# Are third-order constants from ultrasound under static load adiabatic?

**Question.** I hold a NaCl crystal at 300 K under a static load and time ultrasonic pulses through it. From the change with load I get strain derivatives of the stiffnesses $C^S_{IJ}$. The pulses are adiabatic, but the load is applied slowly, at constant temperature. Are my derivatives the adiabatic third-order constants $C^S_{IJK}$? If not, what is the correction? Can I use the temperature slope of the stiffness measured on the unloaded crystal? And may I permute the three indices?

---

**Answer.** The derivatives are *mixed* constants,

$$M_{IJ,K}\equiv\left(\frac{\partial C^S_{IJ}}{\partial\eta_K}\right)_T=C^S_{IJK}+T\gamma_K\left(\frac{\partial C^S_{IJ}}{\partial T}\right)_\eta,\qquad \gamma_K=\frac{V\,C^T_{KL}\alpha_L}{C_\eta}.$$

The temperature slope is taken at constant strain, so the slope of the unloaded, freely expanding crystal must first be converted. Exchange of $I$ and $J$ is allowed; exchange of $K$ with either of them is not allowed in general. The derivation follows.

## Premises and conventions

- The crystal is homogeneous. Its internal energy $u(s,\eta)$ and entropy $s$ are counted per unit volume of a fixed reference state, the unloaded crystal at the working temperature.
- With deformation gradient $F$, the Lagrangian strain is $\eta_{ij}=\tfrac12(F_{ki}F_{kj}-\delta_{ij})$. In Voigt notation $\eta_1=\eta_{11}$ and $\eta_4=2\eta_{23}$, with the other components formed likewise. Repeated indices are summed unless a sum is written out.
- $u$ is smooth, the heat capacity at constant strain is positive, and the matrix $C^T_{IJ}$ defined below is invertible.
- The static load changes the state isothermally; the sound wave is a small isentropic oscillation about that state.

The first law for reversible changes defines the thermodynamic tensions $t_K$:

$$du=T\,ds+t_K\,d\eta_K .$$

With $f=u-Ts$ it follows that

$$df=-s\,dT+t_K\,d\eta_K .$$

The stiffnesses are

$$C^S_{IJ}=\left(\frac{\partial^2u}{\partial\eta_I\partial\eta_J}\right)_s,\qquad C^T_{IJ}=\left(\frac{\partial^2f}{\partial\eta_I\partial\eta_J}\right)_T,$$

and the adiabatic third-order constants are

$$C^S_{IJK}=\left(\frac{\partial^3u}{\partial\eta_I\partial\eta_J\partial\eta_K}\right)_s=\left(\frac{\partial C^S_{IJ}}{\partial\eta_K}\right)_s .$$

## Step 1: what the pulses measure

Let $\rho_0$ be the reference density and $X_j$ the reference coordinates. The equation of motion is $\rho_0\ddot u_i=\partial P_{ij}/\partial X_j$, where $u_i$ is the displacement and $P_{ij}=F_{ip}t_{pj}$. For a small isentropic change of $F$,

$$dt_{pj}=C^S_{pjln}\,d\eta_{ln}=C^S_{pjln}F_{kn}\,dF_{kl},$$

where the symmetry of $C^S_{pjln}$ in $l,n$ combines the two halves of $d\eta_{ln}$. The product rule then gives

$$\left(\frac{\partial P_{ij}}{\partial F_{kl}}\right)_s=\delta_{ik}t_{jl}+F_{ip}F_{kn}C^S_{pjln}.$$

A plane wave with reference direction $N$ and polarization $m$ therefore obeys

$$\rho_0W^2m_i=\left(\delta_{ik}t_{jl}+F_{ip}F_{kn}C^S_{pjln}\right)N_jN_l\,m_k .$$

Here $W$ is the reference path length divided by the transit time. The stiffness in this equation is adiabatic, evaluated at the static strain and the bath temperature.

Take a cubic crystal stretched along its cube axes, with stretch $\lambda_1$ along axis 1. For a longitudinal wave along that axis,

$$\rho_0W^2=t_1+\lambda_1^2C^S_{11},\qquad \lambda_1^2=1+2\eta_1 .$$

Differentiation at constant $T$, evaluated in the reference state, yields

$$\left(\frac{\partial(\rho_0W^2)}{\partial\eta_K}\right)_T=C^T_{1K}+2\delta_{1K}C^S_{11}+M_{11,K}.$$

The first term is isothermal because the static tension changes isothermally. Once the first two terms are subtracted, what remains is $M_{11,K}$, a strain derivative at constant $T$ of a stiffness at constant $s$.

## Step 2: change the variable held constant

Because $(\partial s/\partial T)_\eta>0$, $T$ can replace $s$ as a coordinate. Regard $C^S_{IJ}$ as a function of $T$ and $\eta$, and move along an isentrope. The chain rule gives

$$C^S_{IJK}=\left(\frac{\partial C^S_{IJ}}{\partial\eta_K}\right)_T+\left(\frac{\partial C^S_{IJ}}{\partial T}\right)_\eta\left(\frac{\partial T}{\partial\eta_K}\right)_s .$$

What remains is the temperature change caused by an isentropic strain.

## Step 3: the isentropic temperature change

Let $c_\eta=T(\partial s/\partial T)_\eta$ be the heat capacity per reference volume. Setting $ds=0$ in $s(T,\eta)$ gives

$$\left(\frac{\partial T}{\partial\eta_K}\right)_s=-\frac{(\partial s/\partial\eta_K)_T}{(\partial s/\partial T)_\eta}=-\frac{T}{c_\eta}\left(\frac{\partial s}{\partial\eta_K}\right)_T .$$

The mixed second derivatives of $f$ are equal, which is the Maxwell relation

$$\left(\frac{\partial s}{\partial\eta_K}\right)_T=-\left(\frac{\partial t_K}{\partial T}\right)_\eta .$$

The right side is expressed through thermal expansion. Define $\alpha_L=(\partial\eta_L/\partial T)_t$. Along a path of constant tension,

$$0=dt_K=\left(\frac{\partial t_K}{\partial T}\right)_\eta dT+C^T_{KL}\alpha_L\,dT ,$$

so that $-(\partial t_K/\partial T)_\eta=C^T_{KL}\alpha_L$. Hence

$$\left(\frac{\partial T}{\partial\eta_K}\right)_s=-T\gamma_K,\qquad \gamma_K=\frac{C^T_{KL}\alpha_L}{c_\eta}.$$

For a sample of reference volume $V$ and total heat capacity $C_\eta=Vc_\eta$, this is the $\gamma_K$ stated at the top. For positive $\gamma_K$, an isentropic extension cools the crystal.

## Step 4: the result

Insert Step 3 into Step 2:

$$C^S_{IJK}=M_{IJ,K}-T\gamma_K D_{IJ},\qquad D_{IJ}\equiv\left(\frac{\partial C^S_{IJ}}{\partial T}\right)_\eta .$$

Solving for $M_{IJ,K}$ gives

$$\boxed{M_{IJ,K}=C^S_{IJK}+T\gamma_KD_{IJ}}$$

## Step 5: which indices may be exchanged

$C^S_{IJ}$ is a second derivative of $u$, so $M_{IJ,K}=M_{JI,K}$. The third derivatives $C^S_{IJK}$ are symmetric in all three indices, so they cancel when two mixed constants are subtracted:

$$M_{IJ,K}-M_{IK,J}=T\left(\gamma_KD_{IJ}-\gamma_JD_{IK}\right).$$

Nothing in the premises makes the right side vanish. In a cubic crystal $\gamma_1=\gamma_2=\gamma_3=\gamma$ and $\gamma_4=\gamma_5=\gamma_6=0$, so

$$M_{11,2}-M_{12,1}=T\gamma(D_{11}-D_{12}),\qquad M_{44,1}-M_{14,4}=T\gamma D_{44}.$$

Also $M_{14,4}=C^S_{144}$: a static shear adds no thermal correction here, since $\gamma_4=0$.

## Step 6: from the unloaded slope to the constant-strain slope

At constant tension the strain changes with temperature at the rate $\alpha_L$. Let $E_{IJ}=(\partial C^S_{IJ}/\partial T)_t$. The chain rule gives

$$E_{IJ}=D_{IJ}+M_{IJ,L}\,\alpha_L .$$

One more conversion is needed if the stiffness was evaluated with the current dimensions and density of the heated crystal. Call that stiffness $\hat C_{IJ}$. Let a cubic crystal expand by a factor $\lambda$, and let $\eta'$ be the strain measured from the expanded state. Then

$$\eta_{ij}=\lambda^2\eta'_{ij}+\tfrac12(\lambda^2-1)\delta_{ij}.$$

Two strain derivatives bring a factor $\lambda^4$, and energy per expanded volume brings $\lambda^{-3}$. Hence $\hat C_{IJ}=\lambda C^S_{IJ}$. At $\lambda=1$ the linear expansion coefficient is $\alpha=d\lambda/dT$, which equals $\alpha_1$ because $d\eta_1=\lambda\,d\lambda$. Therefore

$$E_{IJ}=\frac{d\hat C_{IJ}}{dT}-\alpha C^S_{IJ}.$$

## Step 7: a check on an explicit energy function

Take

$$u=\phi(\eta)+c\,\theta(\eta)\,e^{s/c}$$

with constant $c>0$ and positive $\theta$. Then $T=(\partial u/\partial s)_\eta=\theta e^{s/c}$ and $c_\eta=c$. Let subscripts on $\phi$ and $\theta$ denote strain derivatives. At fixed $s$, $T$ is proportional to $\theta$, so $\gamma_K=-\theta_K/\theta$. Direct differentiation gives

$$C^S_{IJ}=\phi_{IJ}+cT\frac{\theta_{IJ}}{\theta},\qquad C^S_{IJK}=\phi_{IJK}+cT\frac{\theta_{IJK}}{\theta}.$$

Differentiating the first expression at constant $T$ instead gives

$$M_{IJ,K}=\phi_{IJK}+cT\frac{\theta_{IJK}}{\theta}-cT\frac{\theta_{IJ}\theta_K}{\theta^2}.$$

The last term equals $T\gamma_KD_{IJ}$, because $D_{IJ}=c\,\theta_{IJ}/\theta$. It also displays the asymmetry: $\theta_{IJ}\theta_K$ is symmetric in $I,J$, but in general it changes when $K$ is exchanged with $J$.

## Step 8: the coefficient $\gamma$ from adiabatic stiffnesses

The definition of $\gamma_K$ contains isothermal stiffnesses. To use adiabatic ones, apply the chain rule to $t_I(T,\eta)$:

$$C^S_{IJ}=C^T_{IJ}+\left(\frac{\partial t_I}{\partial T}\right)_\eta\left(\frac{\partial T}{\partial\eta_J}\right)_s=C^T_{IJ}+Tc_\eta\gamma_I\gamma_J .$$

For a cubic crystal, multiply by $\alpha_J$ and sum over $J$, with $I=1$:

$$\alpha(C^S_{11}+2C^S_{12})=c_\eta\gamma(1+3\alpha T\gamma).$$

With $r=\alpha(C^S_{11}+2C^S_{12})/c_\eta$, the positive root is

$$\gamma=\frac{\sqrt{1+12\alpha Tr}-1}{6\alpha T}.$$

## Numerical illustration: a model of NaCl at 300 K

**Inputs.** The compiled values at 300 K are $a=$ 5.64 Å (listed by Wikipedia), and $C_{11}=$ 49.5 GPa and $C_{12}=$ 13.11 GPa (X. Wang et al. 2016). The model assumes that these stiffnesses are adiabatic. It also assumes a heat capacity of $3k_B$ per atom at constant strain. With eight atoms in the cubic cell, $c_\eta=24k_B/a^3=$ 1.85 × 10⁶ J m⁻³ K⁻¹.

The remaining inputs are assumed parameters:

- expansion coefficient $\alpha=$ 4 × 10⁻⁵ K⁻¹;
- unloaded slopes $d\hat C_{11}/dT=$ −38 MPa/K and $d\hat C_{12}/dT=$ 2.5 MPa/K;
- mixed constants $M_{11,1}=$ −800 GPa, $M_{11,2}=$ −60 GPa and $M_{12,3}=$ 30 GPa.

The results below are therefore the model's.

**Thermal coefficient.** Step 8 gives $\gamma=$ 1.55 and $T\gamma=$ 466 K.

**Constants from $C_{11}$.** A fourfold rotation about axis 1 interchanges axes 2 and 3, so $M_{11,3}=M_{11,2}$. Step 6 becomes

$$D_{11}=\frac{d\hat C_{11}}{dT}-\alpha C_{11}-\alpha(M_{11,1}+2M_{11,2}),$$

which is −3.18 MPa/K. The correction $T\gamma D_{11}$ is −1.48 GPa. Subtracting it from the two mixed constants gives

- $C^S_{111}=$ -798.5 GPa,
- $C^S_{112}=$ -58.5 GPa.

**Constants from $C_{12}$.** Here $M_{12,1}=M_{12,2}$ by the fourfold axis 3, and this constant follows from the others. Substitute $M_{12,1}=C^S_{112}+T\gamma D_{12}$ into $E_{12}=D_{12}+\alpha(2M_{12,1}+M_{12,3})$ and collect $D_{12}$:

$$D_{12}=\frac{E_{12}-\alpha(2C^S_{112}+M_{12,3})}{1+2\alpha T\gamma}.$$

With $E_{12}=d\hat C_{12}/dT-\alpha C_{12}$, the slope $D_{12}$ is 5.26 MPa/K. Hence

- $M_{12,1}=$ -56.1 GPa,
- $C^S_{123}=M_{12,3}-T\gamma D_{12}=$ 27.5 GPa.

**Index order.** The two mixed constants that share the single adiabatic value $C^S_{112}$ differ by $M_{11,2}-M_{12,1}=$ −3.93 GPa.

**Choice of slope.** Had the constant-tension slope $E_{11}$ been used in place of $D_{11}$, the correction would have been −18.6 GPa, more than ten times the correct one in magnitude. Had the term $-\alpha C_{11}$ been left out, $D_{11}$ would have come out at less than half its magnitude. In this model both conversions of Step 6 are therefore needed before the mixed constants are turned into adiabatic ones.

The thermal correction, $T\gamma$ times the slope of $C_{11}$, is plotted against $M_{11,1}$ for three choices of slope, at 300 K with $M_{11,2}=$ −60 GPa and the other inputs as above. With the constant-strain slope $D_{11}$ it changes sign near $M_{11,1}=$ −880 GPa, whereas the constant-tension slope $E_{11}$ gives the same large negative value throughout. Leaving out $-\alpha C_{11}$ shifts the correct line upward by 0.92 GPa.

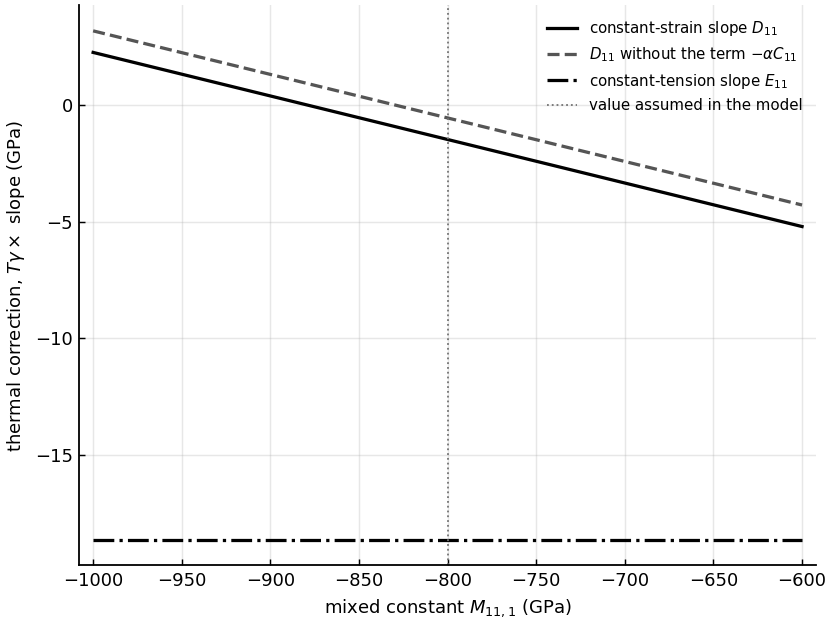

